\paragraph{The question.}
A partially compensated Langmuir probe floats in a nitrogen discharge driven at 60 MHz. In which direction, and by how much, does its floating potential move when we change the radio-frequency amplitude, the coupling of the tip to the plasma, the tuning of its filter, the electron temperature or the ion mass, one at a time and at fixed mean plasma potential?

\paragraph{What is averaged.}
Let $V$ be the mean potential of the tip and $V_p$ that of the plasma at the sheath edge. The sheath voltage is $U=V-V_p+V_1\cos\omega t$, and the electron temperature $T_e$ is expressed in volts. We take a planar, collisionless sheath. The electrons, of mass $m$, are Maxwellian, have constant $T_e$ and constant sheath-edge density $n$, and follow $U$ instantaneously. The ions, singly charged and of mass $M$, deliver the constant Bohm current. For $U\le0$ the magnitudes of the current densities are
\begin{equation}
j_e=j_0\,e^{U/T_e},\qquad j_0=en\sqrt{\frac{eT_e}{2\pi m}},\qquad j_+=en\sqrt{\frac{eT_e}{M}}.
\end{equation}
The displacement current has zero mean because the sheath charge is periodic. If the sheath retards electrons throughout the cycle, $V\le V_p-V_1$, the exponential factorises:
\begin{equation}\label{eq:mean}
\langle j_e\rangle=j_0\,e^{(V-V_p)/T_e}\,I_0(a),\qquad
I_0(a)=\frac1{2\pi}\int_0^{2\pi}e^{a\cos\theta}\,d\theta,\qquad a=\frac{V_1}{T_e}.
\end{equation}
Here $I_\nu$ denotes a modified Bessel function. For $a>0$ the factor $I_0(a)$ exceeds one: since $e^x+e^{-x}>2$ for $x\ne0$, the half-cycle that lowers the barrier gains more electrons than the other half loses.

\paragraph{Why the slope survives and the floating potential moves.}
With $V_1$ independent of bias, Eq.~\eqref{eq:mean} gives $d\ln\langle j_e\rangle/dV=1/T_e$ at any amplitude in the retarding range. The floating potential $V_f$ follows from $\langle j_e\rangle=j_+$:
\begin{equation}\label{eq:float}
V_f-V_p=-\Lambda T_e+\Delta,\qquad
\Lambda=\frac12\ln\frac{M}{2\pi m},\qquad
\Delta=-T_e\,g(a),
\end{equation}
where $g=\ln I_0$. The shift $\Delta$ is negative, because a higher mean barrier must turn back the extra electrons. The floating point lies in the retarding range if
\begin{equation}\label{eq:range}
a-g(a)\le\Lambda .
\end{equation}

\paragraph{How to predict without evaluating a Bessel function.}
The derivative $r=g'=I_1/I_0$ is the mean of $\cos\theta$ with weight $e^{a\cos\theta}$, and $g''$ is its variance, which is positive. Hence $0<r<1$ for $a>0$, and $g$ is strictly convex with $g(0)=0$. Differentiation of $\Delta$ gives
\begin{equation}\label{eq:response}
\frac{\partial\Delta}{\partial V_1}=-r<0,\qquad
\frac{\partial\Delta}{\partial T_e}=ar-g=\int_0^a x\,g''(x)\,dx>0 .
\end{equation}
These fix the signs. The sizes follow from
\begin{equation}\label{eq:bounds}
s\,g(a)<g(sa)<s^2g(a)\qquad(s>1,\ a>0).
\end{equation}
The left inequality is convexity. For the right one, write $I_0(a)=\prod_l(1+a^2/z_l^2)$, with $z_l$ the positive zeros of the Bessel function $J_0$, and apply Bernoulli's inequality $1+s^2y<(1+y)^{s^2}$ to each factor.

\paragraph{Where $V_1$ comes from.}
The plasma potential oscillates with amplitude $V_{\rm rf}$, and $V_1$ is the part that the tip fails to follow. At the drive frequency we model the sheath and a compensation electrode, which carries no direct current, by one capacitance $C_s$, independent of bias and plasma parameters. A parallel $RLC$ filter joins the tip to radio-frequency ground. With phasors $e^{i\omega t}$ its admittance is $(1+ib)/R$, where $b=R(\omega C-1/\omega L)$. With $k=\omega RC_s$ the voltage divider gives
\begin{equation}\label{eq:divider}
V_1=V_{\rm rf}\left|\frac{1+ib}{1+i(b+k)}\right|
=V_{\rm rf}\sqrt{\frac{1+b^2}{1+(b+k)^2}} .
\end{equation}

\paragraph{The reference state.}
Take a tuned filter, $b=0$, and $\mathrm{N_2^+}$ ions of mass 28 amu. Assume $T_e=3$ V, $V_{\rm rf}=20$ V, $R=10000\ \Omega$ and $C_s=1$ pF; all numerical results belong to this model. Then $k=3.77$, $V_1=5.13$ V, $a=1.71$, $r=0.644$ and $\Lambda=4.50$. The electron current is multiplied by 1.88, and $\Delta=-1.89$ V.

\paragraph{First change: double the amplitude.}
\emph{Reasoning.} The divider is linear, so $a$ doubles and the probe floats lower. By Eq.~\eqref{eq:bounds} with $s=2$, the shift grows by a factor between 2 and 4. The semilogarithmic line moves up without tilting.

\emph{Calculation.} The current factor becomes 6.89 and the shift $-5.79$ V, which is 3.07 times its reference value. The floating potential falls by 3.90 V.

\paragraph{Second change: double the coupling capacitance.}
\emph{Reasoning.} The tip follows the plasma more closely, so $V_f$ rises. Equation~\eqref{eq:divider} divides $V_1$ by $s=\sqrt{(1+4k^2)/(1+k^2)}=1.95$. The remaining fraction of the shift must lie between $1/s^2=0.263$ and $1/s=0.513$.

\emph{Calculation.} With $V_1=2.63$ V the shift is $-0.55$ V, a fraction 0.292 of its reference value. The floating potential rises by 1.34 V.

\paragraph{Third change: detune the filter.}
\emph{Reasoning.} Change the filter capacitance by $\delta C=\pm0.02$ pF, so that $b=\omega R\,\delta C=\pm0.0754$. The numerator in Eq.~\eqref{eq:divider} changes in second order in $b$, whereas the denominator changes in first order, because the added susceptance combines with that of $C_s$. A small added capacitance therefore lowers $V_1$ and raises $V_f$: exact resonance is not the setting of least $V_1$. The identity
\begin{equation}
(1+b^2)(1+k^2)-\left[1+(b+k)^2\right]=bk\,(bk-2)
\end{equation}
shows that $V_1$ lies below its tuned value for $0<b<2/k$ and above it for $b<0$. At $b=0$ we have $d\ln V_1/db=-k/(1+k^2)$, so Eq.~\eqref{eq:response} predicts, to first order,
\begin{equation}
\delta V_f=\frac{r\,V_1k}{1+k^2}\,b=\pm0.062\ \mathrm{V}.
\end{equation}

\emph{Calculation.} The full Eqs.~\eqref{eq:float} and \eqref{eq:divider} give a rise of 0.051 V for the added capacitance and a fall of 0.073 V for the reduced one. The first-order size lies between the two.

How far can added capacitance raise the floating potential? The plot shows $\delta V_f$ against $\delta C$, from the full equations and to first order, with $T_e=3$ V, $V_{\rm rf}=20$ V and $k=3.77$ held fixed. The full curve follows the straight line only near resonance, passes through a maximum at positive $\delta C$, and returns to zero at $b=2/k$, or $\delta C=0.14$ pF, beyond which the probe floats lower than with the tuned filter.

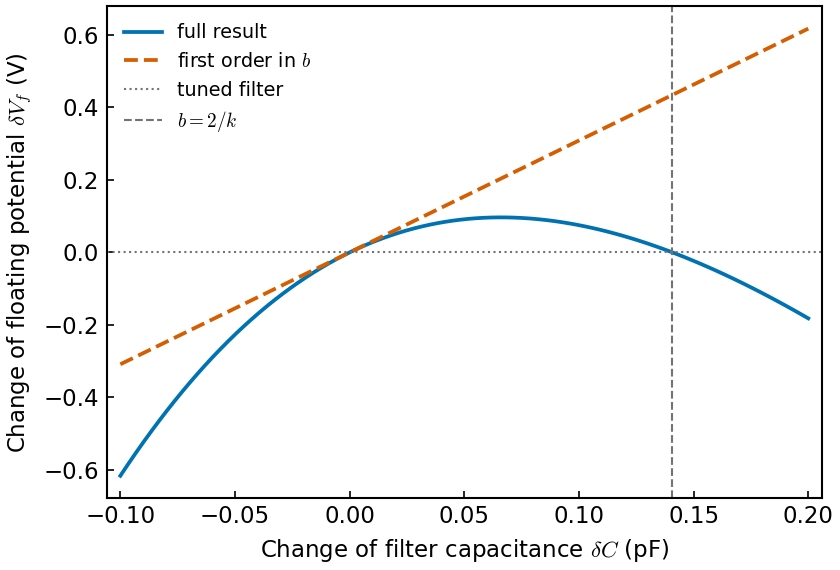

\paragraph{Fourth change: double the electron temperature.}
\emph{Reasoning.} The semilogarithmic slope halves, and so does $a$. The shift becomes $-2T_e\,g(a/2)$ in terms of the reference values, and by Eq.~\eqref{eq:bounds} it keeps between one half and all of its size. The floating potential nevertheless falls, since $r<1$ and Eq.~\eqref{eq:range} give
\begin{equation}
\frac{\partial V_f}{\partial T_e}=-\Lambda+ar-g<-\Lambda+a-g\le0 .
\end{equation}
The fall is $\Lambda T_e=13.50$ V, less a recovery smaller than half the reference $|\Delta|$.

\emph{Calculation.} The shift is $-1.05$ V, a fraction 0.556 of its reference value. The recovery is 0.84 V, and $V_f$ falls by 12.67 V.

\paragraph{Fifth change: replace $\mathrm{N_2^+}$ by $\mathrm{N^+}$.}
\emph{Reasoning.} Halving the ion mass multiplies $j_+$ by $\sqrt2$. More electrons are needed for balance, so $V_f$ rises by $\tfrac12T_e\ln2$. The mass is absent from Eq.~\eqref{eq:mean}, so the current factor and $\Delta$ stay as they were.

\emph{Calculation.} For 14 amu, $\Lambda=4.15$, and $V_f$ rises by 1.04 V.

\paragraph{The responses side by side.}
\begin{center}
\begin{tabular}{lcccc}
Case & $V_1$ (V) & $I_0(a)$ & $\Delta$ (V) & $V_f-V_p$ (V)\\
\hline
Reference & 5.13 & 1.88 & $-1.89$ & $-15.39$\\
$V_{\rm rf}$ doubled & 10.26 & 6.89 & $-5.79$ & $-19.29$\\
$C_s$ doubled & 2.63 & 1.20 & $-0.55$ & $-14.05$\\
$\delta C>0$ & 5.05 & 1.84 & $-1.83$ & $-15.34$\\
$\delta C<0$ & 5.24 & 1.92 & $-1.96$ & $-15.46$\\
$T_e$ doubled & 5.13 & 1.19 & $-1.05$ & $-28.06$\\
$\mathrm{N^+}$ ions & 5.13 & 1.88 & $-1.89$ & $-14.35$\\
\end{tabular}
\end{center}
Because $r<1$, the quantity $a-g$ increases with $a$. At the largest $a$ of these cases, 3.42, it equals 1.49, which is below both values of $\Lambda$. Every row thus satisfies Eq.~\eqref{eq:range}.

\paragraph{What a straight semilogarithmic line cannot show.}
Equation~\eqref{eq:mean} can be rewritten as
\begin{equation}
\langle j_e\rangle=j_0\exp\frac{V-(V_p+\Delta)}{T_e}.
\end{equation}
In the retarding range this is the characteristic of a steady plasma at potential $V_p+\Delta$, so straightness is no evidence of complete compensation. The slope returns the correct $T_e$, while a plasma potential inferred as $V_f+\Lambda T_e$ is too low by $|\Delta|$, which is 1.89 V in the reference state.